# Deformation-potential phonons and their super-Ohmic spectral density

## Premises and conventions

A localised two-level system sits in an elastic solid. Its excited state $|1\rangle$ differs from its ground state $|0\rangle$ by one electron that has moved from one orbital to another and left a hole behind. The problems below rest on three premises.

1. The solid is a homogeneous, isotropic, harmonic continuum of mass density $\rho$ and longitudinal modulus $M$. It fills a periodic box whose volume $V$ is sent to infinity. Its longitudinal acoustic (LA) waves have the frequencies $\omega_q=cq$, where $c=\sqrt{M/\rho}$ is the speed of sound. The displacement $\mathbf u(\mathbf r)$ is measured from the equilibrium that belongs to $|0\rangle$.
2. The energy of an orbital shifts linearly with the dilatation $\theta=\nabla\cdot\mathbf u$, averaged over the probability density of that orbital. The coefficient is the deformation potential: $D_e$ for the orbital that is filled, $D_h$ for the one that is emptied. Both refer to the energy of an electron. The model has no coupling to shear, and strain causes no transitions between $|0\rangle$ and $|1\rangle$.
3. The electron and hole densities are rigid, normalised Gaussians with a common centre:

$$n_j(\mathbf r)=\frac{e^{-r^2/a_j^2}}{\pi^{3/2}a_j^3},\qquad j=e,h.$$

All frequencies $\omega$ are angular. The coupling energy of mode $\mathbf q$ is written $\hbar g_q$, and the spectral density is defined as

$$J(\omega)=\sum_{\mathbf q}|g_q|^2\,\delta(\omega-\omega_q).$$

With this convention $J$ has the dimension of a frequency. A bath with $J\propto\omega^s$ as $\omega\to0$ is called Ohmic for $s=1$ and super-Ohmic for $s>1$.

## Problem 1. The dilatation carried by one mode

Express $\theta(\mathbf r)$ through phonon operators with $[b_{\mathbf q},b_{\mathbf q'}^\dagger]=\delta_{\mathbf q\mathbf q'}$, and find the amplitude of each mode.

> **Predict.** Do transverse waves contribute? Does the zero-point dilatation of a mode grow or fall with its frequency?

**Solution.** A plane wave with polarisation $\mathbf e$ has a divergence proportional to $\mathbf q\cdot\mathbf e$. This product vanishes for transverse waves, so by premise 2 they do not couple. For the longitudinal waves choose the phases of the operators so that

$$\mathbf u(\mathbf r)=\sum_{\mathbf q\ne0}\frac{\mathbf q}{q}\,u_q\left(-i\,b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+i\,b_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right)$$

with real, positive $u_q$. The divergence is then

$$\theta(\mathbf r)=\sum_{\mathbf q\ne0}\theta_q\left(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+b_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right),\qquad \theta_q=q\,u_q .$$

The elastic energy of a longitudinal field is $\tfrac12M\int\theta^2\,d^3r$. Its vacuum expectation value is $\frac{MV}{2}\sum_{\mathbf q}\theta_q^2$. A harmonic oscillator holds half of its zero-point energy as potential energy, so each term must equal $\hbar\omega_q/4$. With $M=\rho c^2$ this gives

$$\theta_q^2=\frac{\hbar\omega_q}{2\rho c^2V},\qquad u_q^2=\frac{\hbar}{2\rho V\omega_q}.\tag{1}$$

The displacement amplitude falls as $\omega_q^{-1/2}$. The gradient adds a factor $q$, so the dilatation amplitude grows as $\omega_q^{1/2}$.

## Problem 2. The coupling constants

Find the Hamiltonian of the two-level system and the LA phonons, and evaluate $g_q$ for the Gaussian densities.

> **Predict.** Do the two deformation potentials add or subtract? What happens to the coupling when many wavelengths fit inside an orbital?

**Solution.** The excitation adds an electron to one orbital and removes one from the other. Its energy therefore changes by

$$\int\left[D_e\,n_e(\mathbf r)-D_h\,n_h(\mathbf r)\right]\theta(\mathbf r)\,d^3r .$$

Inserting the mode expansion of $\theta$ brings in the form factors

$$F_j(q)=\int n_j(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r .$$

Put the $z$ axis along $\mathbf q$. The normalised integrals over $x$ and $y$ each give one. In the remaining integral, complete the square:

$$-\frac{z^2}{a_j^2}+iqz=-\frac{(z-iqa_j^2/2)^2}{a_j^2}-\frac{q^2a_j^2}{4}.$$

The shifted Gaussian has the same integral as the unshifted one, which leaves

$$F_j(q)=e^{-q^2a_j^2/4}.$$

The form factors are real, so $b_{\mathbf q}$ and $b_{\mathbf q}^\dagger$ have the same coefficient. With $\hbar\omega_0$ the excitation energy in the undeformed solid,

$$H=\hbar\omega_0|1\rangle\langle1|+H_B+|1\rangle\langle1|\sum_{\mathbf q}\hbar g_q\left(b_{\mathbf q}+b_{\mathbf q}^\dagger\right),\qquad H_B=\sum_{\mathbf q}\hbar\omega_q\,b_{\mathbf q}^\dagger b_{\mathbf q}.\tag{2}$$

Here $\hbar g_q=\theta_q\,(D_eF_e-D_hF_h)$, and equation (1) turns this into

$$g_q=\sqrt{\frac{\omega_q}{2\rho\hbar c^2V}}\left[D_e\,e^{-q^2a_e^2/4}-D_h\,e^{-q^2a_h^2/4}\right].\tag{3}$$

The two potentials subtract. For $qa_j\gg1$ the compressed and the dilated regions inside orbital $j$ cancel in the average, and its contribution falls off as a Gaussian in $q$.

## Problem 3. The sum over modes

Calculate $J(\omega)$ in the limit $V\to\infty$.

> **Predict.** Count the powers of $\omega$ before you integrate. How many come from $g_q^2$, and how many from the number of modes in a frequency interval?

**Solution.** The periodic box has one LA mode in each volume $(2\pi)^3/V$ of wave-vector space. The coupling does not depend on the direction of $\mathbf q$, so

$$\sum_{\mathbf q}\;\longrightarrow\;\frac{V}{(2\pi)^3}\int_0^\infty4\pi q^2\,dq=\frac{V}{2\pi^2}\int_0^\infty q^2\,dq .$$

The delta function becomes $\delta(\omega-cq)=\delta(q-\omega/c)/c$. The number of modes per unit frequency is therefore $V\omega^2/(2\pi^2c^3)$, and

$$J(\omega)=\frac{V\omega^2}{2\pi^2c^3}\;g_q^2\Big|_{q=\omega/c}.$$

The volume cancels against the $1/V$ in the square of equation (3). For $\omega>0$,

$$\boxed{J(\omega)=\frac{\omega^3}{4\pi^2\rho\hbar c^5}\left[D_e\,e^{-\omega^2a_e^2/4c^2}-D_h\,e^{-\omega^2a_h^2/4c^2}\right]^2}\tag{4}$$

Two powers of $\omega$ come from the mode density in three dimensions. The third comes from the squared dilatation amplitude. Of the five powers of $c$, three come from the mode density and two from the modulus $\rho c^2$.

## Problem 4. Low frequencies and equal sizes

(a) Find the exponent $s$ of equation (4). (b) Simplify $J$ for $a_e=a_h=a$ and locate its maximum.

> **Predict.** A very long wave dilates both orbitals uniformly. Can the sizes appear in the leading term? What remains if $D_e=D_h$?

**Solution.** (a) Write $D=D_e-D_h$. The bracket in equation (4) has the expansion

$$D-\frac{D_ea_e^2-D_ha_h^2}{4c^2}\,\omega^2+O(\omega^4).$$

For $D\ne0$ the leading term of the spectral density is

$$J(\omega)\simeq A\,\omega^3,\qquad A=\frac{D^2}{4\pi^2\rho\hbar c^5}.\tag{5}$$

The bath is super-Ohmic with $s=3$. The coefficient $A$ has the dimension of a squared time. It contains neither size, because normalisation fixes $F_j(0)=1$.

For $D_e=D_h\ne0$ and unequal sizes the constant term of the bracket vanishes. Squaring the next term gives

$$J(\omega)\simeq\frac{D_e^2\,(a_e^2-a_h^2)^2}{64\pi^2\rho\hbar c^9}\,\omega^7,$$

so that $s=7$. If both the potentials and the sizes are equal, $J$ vanishes at every frequency.

(b) For equal sizes the bracket is $D\,e^{-\omega^2a^2/4c^2}$. Squaring it doubles the exponent:

$$\boxed{J(\omega)=A\,\omega^3e^{-\omega^2/\omega_c^2},\qquad \omega_c=\frac{\sqrt2\,c}{a}}\tag{6}$$

The logarithmic derivative $3/\omega-2\omega/\omega_c^2$ vanishes at

$$\omega_{\max}=\sqrt{\tfrac32}\;\omega_c=\frac{\sqrt3\,c}{a}.$$

The cutoff is thus set by the time $a/c$ that sound needs to cross the orbital. The remaining problems take equal sizes and $D\ne0$.

## Problem 5. The polaron shift

Find the energy by which the relaxation of the solid lowers the excited state. Calculate it first from $J$ and then from static elasticity.

> **Predict.** Should this energy contain $\hbar$? Should it depend on the mass density when the modulus is held fixed?

**Solution.** In state $|1\rangle$ the phonons have the Hamiltonian $H_1=H_B+\sum_{\mathbf q}\hbar g_q(b_{\mathbf q}+b_{\mathbf q}^\dagger)$. Completing the square in each mode gives

$$H_1=\sum_{\mathbf q}\hbar\omega_q\left(b_{\mathbf q}^\dagger+\frac{g_q}{\omega_q}\right)\left(b_{\mathbf q}+\frac{g_q}{\omega_q}\right)-\hbar\Delta,\qquad \Delta=\sum_{\mathbf q}\frac{g_q^2}{\omega_q}.$$

The shifted operators obey the same commutation rules as the original ones. Every level of $H_1$ therefore lies $\hbar\Delta$ below the corresponding level of $H_B$, and the transition that leaves the phonon numbers unchanged has the frequency $\omega_0-\Delta$.

By the definition of $J$, the sum for $\Delta$ is the integral of $J(\omega)/\omega$. With $\int_0^\infty x^2e^{-x^2}dx=\sqrt\pi/4$, the polaron shift is

$$\boxed{\Delta=\int_0^\infty\frac{J(\omega)}{\omega}\,d\omega=\frac{\sqrt\pi}{4}\,A\,\omega_c^3}\tag{7}$$

Inserting $A$ and $\omega_c$ gives the energy

$$\hbar\Delta=\frac{D^2}{2(2\pi)^{3/2}Ma^3}.\tag{8}$$

For the static calculation let $n(\mathbf r)$ be the common density of electron and hole. A dilatation field costs the energy

$$E[\theta]=\int\left[\tfrac12M\theta^2+D\,n\,\theta\right]d^3r .$$

The periodic box excludes a uniform dilatation, whose contribution $-D^2/(2\rho c^2V)$ vanishes as $V\to\infty$. In this limit the integrand can be minimised point by point, with the result $\theta=-Dn/M$. Hence

$$E_{\min}=-\frac{D^2}{2M}\int n^2\,d^3r,\qquad \int n^2\,d^3r=\frac{(\pi a^2/2)^{3/2}}{\pi^3a^6}=\frac{1}{(2\pi)^{3/2}a^3}.$$

This is $-\hbar\Delta$ of equation (8). The relaxation energy is a static elastic energy: at fixed $M$ it contains neither $\hbar$ nor $\rho$.

## Problem 6. The reduced density matrix

At $t=0$ the total state is the product of a two-level density matrix $\sigma(0)$ and the thermal state of $H_B$ at temperature $T$. Trace out the phonons and find $|\sigma_{10}(t)|$, where $\sigma_{10}=\langle1|\sigma|0\rangle$. Then take $t\to\infty$.

**Solution.** The projector $|1\rangle\langle1|$ commutes with the Hamiltonian (2), so the populations are constant. The phonons evolve with $H_1$ on one side of $\sigma_{10}$ and with $H_B$ on the other. Writing $\langle\cdots\rangle$ for the thermal average,

$$\sigma_{10}(t)=\sigma_{10}(0)\,e^{-i\omega_0t}\left\langle e^{iH_Bt/\hbar}\,e^{-iH_1t/\hbar}\right\rangle .$$

Define $X=\sum_{\mathbf q}(g_q/\omega_q)(b_{\mathbf q}^\dagger-b_{\mathbf q})$. Since $e^{-X}b_{\mathbf q}e^{X}=b_{\mathbf q}+g_q/\omega_q$, the completed square of Problem 5 reads $H_1=e^{-X}H_Be^{X}-\hbar\Delta$. With $X(t)=e^{iH_Bt/\hbar}Xe^{-iH_Bt/\hbar}$ it follows that

$$\sigma_{10}(t)=\sigma_{10}(0)\,e^{-i(\omega_0-\Delta)t}\left\langle e^{-X(t)}e^{X}\right\rangle .$$

The operator $X$ is linear in the phonon operators and the thermal state is Gaussian. Wick's theorem then gives

$$\left\langle e^{-X(t)}e^{X}\right\rangle=\exp\left[\langle X^2\rangle-\langle X(t)X\rangle\right].$$

Introduce the thermal frequency $\omega_T=k_BT/\hbar$ and the occupation $N_q=1/(e^{\omega_q/\omega_T}-1)$. The correlation function is

$$\langle X(t)X\rangle=-\sum_{\mathbf q}\frac{g_q^2}{\omega_q^2}\left[(N_q+1)\,e^{-i\omega_qt}+N_q\,e^{i\omega_qt}\right],$$

and $\langle X^2\rangle$ is its value at $t=0$. Taking the real part of the exponent and using $2N_q+1=\coth(\omega_q/2\omega_T)$ gives $|\sigma_{10}(t)|=|\sigma_{10}(0)|\,e^{-\Gamma(t)}$ with

$$\Gamma(t)=\int_0^\infty\frac{J(\omega)}{\omega^2}\coth\frac{\omega}{2\omega_T}\,(1-\cos\omega t)\,d\omega .\tag{9}$$

> **Predict.** Does the coherence decay to zero? Examine the factor in front of $1-\cos\omega t$ at small $\omega$ before you read on.

For $J\propto\omega^s$ and $T>0$ this factor behaves as $\omega^{s-3}$, which is integrable at zero for $s>2$. For equation (6) it tends to the constant $2\omega_T A$, and the Gaussian makes it integrable at infinity. By the Riemann–Lebesgue lemma the cosine term then vanishes as $t\to\infty$. Splitting the hyperbolic cotangent into its vacuum and thermal parts gives

$$\Gamma(\infty)=S+\Gamma_T,$$

$$S=\int_0^\infty\frac{J(\omega)}{\omega^2}\,d\omega=\frac{A\omega_c^2}{2},\qquad \Gamma_T=A\int_0^\infty\frac{2\omega\,e^{-\omega^2/\omega_c^2}}{e^{\omega/\omega_T}-1}\,d\omega .\tag{10}$$

The number $S=\sum_{\mathbf q}g_q^2/\omega_q^2$ is the Huang–Rhys factor. Both terms are finite, so the coherence settles at the nonzero fraction $e^{-S-\Gamma_T}$ of its initial magnitude.

## Problem 7. The long-wavelength limit

The long-wavelength limit replaces equation (6) by $A\omega^3$. Find the frequencies at which this changes $J$ by less than a fraction $\varepsilon$ of $A\omega^3$. Then apply the replacement to $\Delta$, $S$ and $\Gamma_T$, and bound the error where the result is finite.

> **Predict.** Which of these three quantities stays finite when the size $a$ goes to zero at fixed $D$?

**Solution.** The ratio $J/(A\omega^3)$ equals $e^{-\omega^2/\omega_c^2}$, and $\omega/\omega_c=qa/\sqrt2$. The ratio exceeds $1-\varepsilon$ for

$$\omega<\omega_\varepsilon=\omega_c\sqrt{-\ln(1-\varepsilon)} .\tag{11}$$

Equations (7) and (10) give $\Delta\propto a^{-3}$ and $S\propto a^{-2}$. Both diverge as $a\to0$, so they cannot be calculated from $A\omega^3$ without the form factor.

In $\Gamma_T$ the Bose factor supplies a cutoff of its own. Substituting $x=\omega/\omega_T$ gives

$$\Gamma_T=2\omega_T^2A\int_0^\infty\frac{x\,e^{-x^2\omega_T^2/\omega_c^2}}{e^x-1}\,dx .$$

The two Bose integrals needed are

$$\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi^2}{6},\qquad \int_0^\infty\frac{x^3\,dx}{e^x-1}=\frac{\pi^4}{15}.$$

Replacing the Gaussian by one and using the first of them yields

$$\Gamma_T^{\rm lw}=\frac{\pi^2}{3}\,A\left(\frac{k_BT}{\hbar}\right)^2 .\tag{12}$$

To bound the error, insert $1-y\le e^{-y}\le1$ with $y=x^2\omega_T^2/\omega_c^2$. The ratio of the second Bose integral to the first is $2\pi^2/5$, so

$$0\le1-\frac{\Gamma_T}{\Gamma_T^{\rm lw}}\le\frac{2\pi^2}{5}\left(\frac{\omega_T}{\omega_c}\right)^2 .\tag{13}$$

For $k_BT\ll\hbar\omega_c$ the thermal part of the exponent therefore grows as $T^2$, with a coefficient independent of the orbital size.

## Problem 8. A model of the SiV centre in diamond

Represent one transition of a silicon-vacancy (SiV) centre in diamond by the two-level model of premises 1 to 3. Assume a deformation-potential difference $D$ of 5 eV, a common size $a$ of 0.3 nm and a mass density $\rho$ of 3500 kg/m³. These three are assumed parameters, so the results belong to the model and are not measured properties of the centre.

The compiled elastic constants of diamond at 300 K (Ioffe Institute) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. The model uses them at every temperature. The compiled Debye temperature is $\Theta_D$ = 2250 K (Råsander 2015).

(a) Define $M$ as the directional average of the modulus for a longitudinal strain, and find $c$, $A$ and $\omega_c$. (b) Find the range of the long-wavelength law for $\varepsilon$ = 0.01. (c) Find $\hbar\Delta$ and $S$. (d) Find the surviving coherence at 4, 40 and 300 K.

**Solution.** (a) In a cubic crystal, a wave whose displacement and wave vector both lie along the unit vector $\mathbf m$ has the modulus

$$M(\mathbf m)=C_{11}\sum_i m_i^4+(2C_{12}+4C_{44})\sum_{i<j}m_i^2m_j^2 .$$

On the unit sphere $m_i^4$ has the average $1/5$, and $m_i^2m_j^2$ with $i\ne j$ has the average $1/15$. Each sum has three terms, so

$$M=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

This gives $M$ = 1159 GPa and $c$ = 18.2 km/s. Equation (5) then gives $A$ = 2.21 × 10⁻²⁹ s². By equation (6) the cutoff energy is $\hbar\omega_c$ = 56.5 meV, and the maximum of $J$ lies at $\hbar\omega_{\max}$ = 69.2 meV.

> **Predict.** In the long-wavelength limit, by what factor does $J$ grow when the frequency rises tenfold? Does the full expression lie above or below that law?

(b) The cubic law gives a factor of 1000, and the form factor puts $J$ below it. The table lists both parts, with the wavelength $2\pi c/\omega$.

| $\omega/2\pi$ (GHz) | Wavelength (nm) | $A\omega^3$ (s⁻¹) | $J/(A\omega^3)$ |
|---|---|---|---|
| 50 | 364 | 6.84 × 10⁵ | 0.99999 |
| 500 | 36.4 | 6.84 × 10⁸ | 0.99866 |
| 5000 | 3.64 | 6.84 × 10¹¹ | 0.87452 |

By equation (11) the cubic law meets the required tolerance up to $\omega_\varepsilon/2\pi$ = 1.37 THz, that is, for wavelengths longer than 13.3 nm.

The spectral density $J$ of equation (6) is plotted against frequency on logarithmic axes for $a$ = 0.3 nm and for half that size, with $D$, $\rho$ and $c$ held fixed. Both curves follow the same law $A\omega^3$ at low frequencies, and the size only decides where they fall below it. The vertical lines mark $\omega_\varepsilon$ and the maximum at $\omega_{\max}/2\pi$ = 16.7 THz for the larger orbital; halving the size doubles both frequencies.

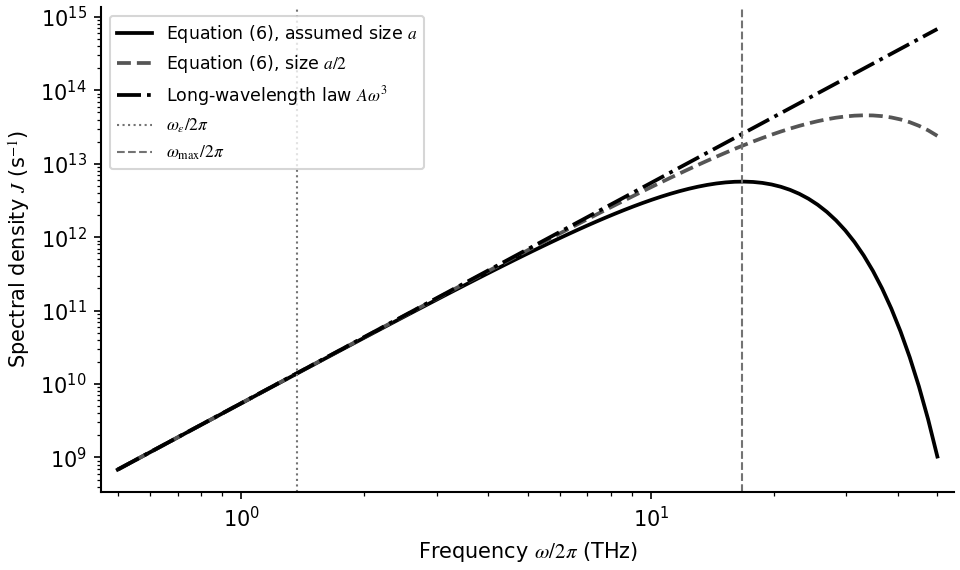

(c) Equation (7) gives the relaxation energy $\hbar\Delta$ = 4.06 meV, and equation (10) gives $S$ = 0.0812. At zero temperature the surviving fraction of the coherence is $e^{-S}$ = 0.9220.

The integral for $S$ runs over all frequencies of the continuum. Ending it at the Debye frequency $\omega_D=k_B\Theta_D/\hbar$ would remove the fraction

$$\frac1S\int_{\omega_D}^\infty A\,\omega\,e^{-\omega^2/\omega_c^2}\,d\omega=e^{-\omega_D^2/\omega_c^2},$$

which here is 7.6 × 10⁻⁶.

> **Predict.** The cutoff corresponds to a temperature $\hbar\omega_c/k_B$ of 655 K. At which of the three temperatures does equation (13) guarantee that the long-wavelength formula is within 2 percent?

(d) The table compares the numerical integral for $\Gamma_T$ in equation (10) with the long-wavelength formula (12).

| $T$ (K) | $\Gamma_T$ | $\Gamma_T^{\rm lw}$ | Upper bound in (13) | $e^{-S-\Gamma_T}$ |
|---|---|---|---|---|
| 4 | 1.99 × 10⁻⁵ | 1.99 × 10⁻⁵ | 1.47 × 10⁻⁴ | 0.9220 |
| 40 | 0.00196 | 0.00199 | 0.0147 | 0.9202 |
| 300 | 0.0743 | 0.112 | 0.827 | 0.8561 |

The bound is below 2 percent at the two lower temperatures. At 300 K the long-wavelength formula exceeds the integral by a factor of 1.51.

Halving the assumed size would multiply $\Delta$ by 8 and $S$ by 4, and would leave $A$ and $\Gamma_T^{\rm lw}$ unchanged. In the long-wavelength limit the bath of the model centre is therefore described by one coefficient: $J(\omega)=A\omega^3$ with $A$ = 2.21 × 10⁻²⁹ s².